**Problem.** A gently stirred slurry day tank is modelled as uniform simple shear at $G=$ 10 s⁻¹ and $T=$ 298 K. The liquid has an assumed viscosity $\eta=$ 0.001 Pa s. Equal spheres of radius $a$ start as singlets at an assumed number density $n_0=$ 10⁹ cm⁻³. Find the radius at which shear overtakes Brownian motion as the source of doublets.

**Model and convention.** There are two species, singlets and inert doublets. Every contact between singlets sticks, with no barrier and no hydrodynamic interaction. The Brownian and shear rate constants, $K_B$ and $K_S$, are calculated separately and added. Each $K$ is defined by a singlet loss rate $Kn_1^2$, so doublets form at rate $Kn_1^2/2$.

**(a) Brownian constant.** Fix one sphere at the origin. A partner's centre diffuses with relative diffusivity $2D$, where $D=kT/(6\pi\eta a)$, and is absorbed at $r=2a$. With density $n$ far away, the steady profile is $n(1-2a/r)$. The inward flux divided by $n$ is

$$K_B=4\pi r^2(2D)\frac{d}{dr}\left(1-\frac{2a}{r}\right)=16\pi Da=\frac{8kT}{3\eta}.$$

**(b) Shear constant.** Partners now follow straight paths at relative speed $G|y|$. At height $y$ the contact sphere presents a width $2\sqrt{4a^2-y^2}$. The halves $y>0$ and $y<0$ contribute equally:

$$K_S=2\int_0^{2a}Gy\,2\sqrt{4a^2-y^2}\,dy=\frac{32}{3}Ga^3.$$

**(c) Solution of the two-species model.** With $K=K_B+K_S$, the equation $\dot n_1=-Kn_1^2$ gives

$$n_1(t)=\frac{n_0}{1+Kn_0t}.$$

Integrating $K_Bn_1^2/2$ and $K_Sn_1^2/2$ from time 0 gives the doublets made by each route:

$$n_{2,B}=\frac{K_B}{K}\,\frac{n_0-n_1}{2},\qquad n_{2,S}=\frac{K_S}{K}\,\frac{n_0-n_1}{2}.$$

Hence, at every $t>0$,

$$\frac{n_{2,S}}{n_{2,B}}=\frac{K_S}{K_B}=R=\frac{4\eta Ga^3}{kT}.$$

The shear-made share of doublets is $R/(1+R)$, and the singlets fall to half their initial density at $t_{1/2}=1/(Kn_0)$.

**(d) Crossover.** $R$ increases with $a$ and equals 1 at

$$a^*=\left(\frac{kT}{4\eta G}\right)^{1/3}.$$

For the model tank, $a^*=$ 469 nm, a diameter of 937 nm. The Brownian constant is $K_B=$ 1.10 × 10⁻¹⁷ m³ s⁻¹ at every radius.

The shear constant $K_S$ is compared with the Brownian constant $K_B$ as the radius varies, with $G=$ 10 s⁻¹, $T=$ 298 K and $\eta=$ 0.001 Pa s held fixed. On logarithmic axes $K_S$ is a steep straight line that crosses the level line of $K_B$ at $a^*$. The sum $K$ stays close to $K_B$ well below the crossing and close to $K_S$ well above it.

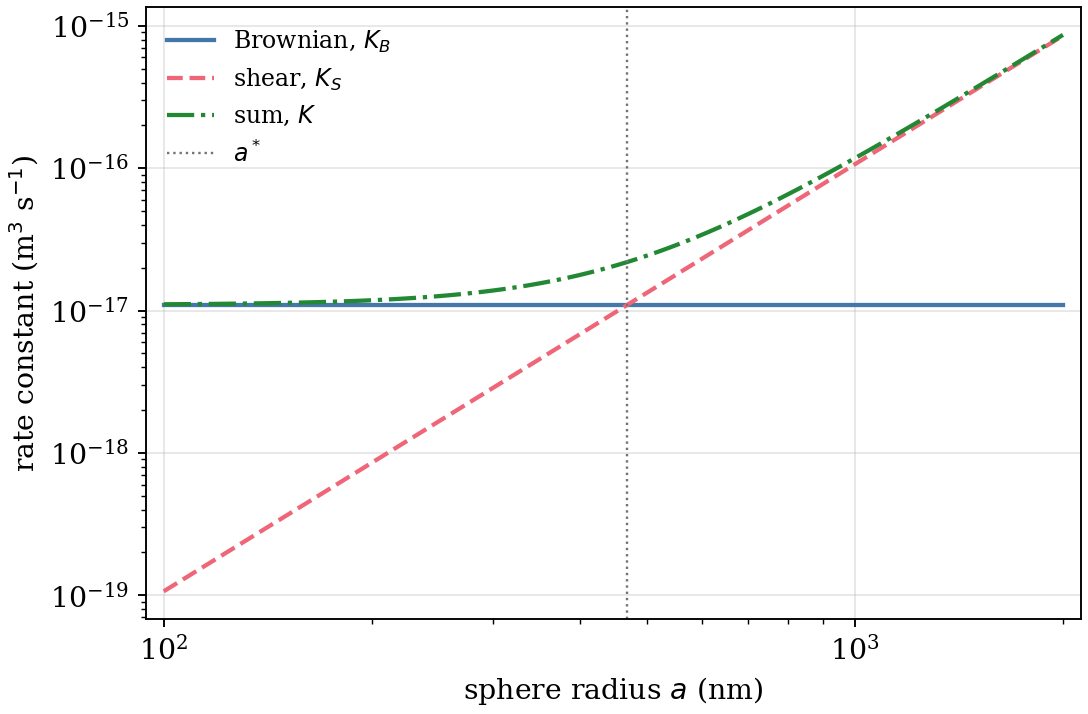

| $a$ (nm) | $R$ | Shear-made share | $t_{1/2}$ (s) |
|---:|---:|---:|---:|
| 100 | 0.00972 | 0.00963 | 90.3 |
| 469 | 1 | 0.500 | 45.6 |
| 1000 | 9.72 | 0.907 | 8.50 |

**(e) Comparison with the general statement.** For equal spheres under the stated collision assumptions, the ratio of rate constants is $4\eta Ga^3/(kT)$, and shear has the larger constant when $a>a^*$. The two-species model reproduces this ratio exactly as a ratio of doublet counts. Its share $R/(1+R)$ exceeds one half precisely when $R>1$, which is the same condition $a>a^*$. The density $n_0$ sets the time scale but cancels from the crossover.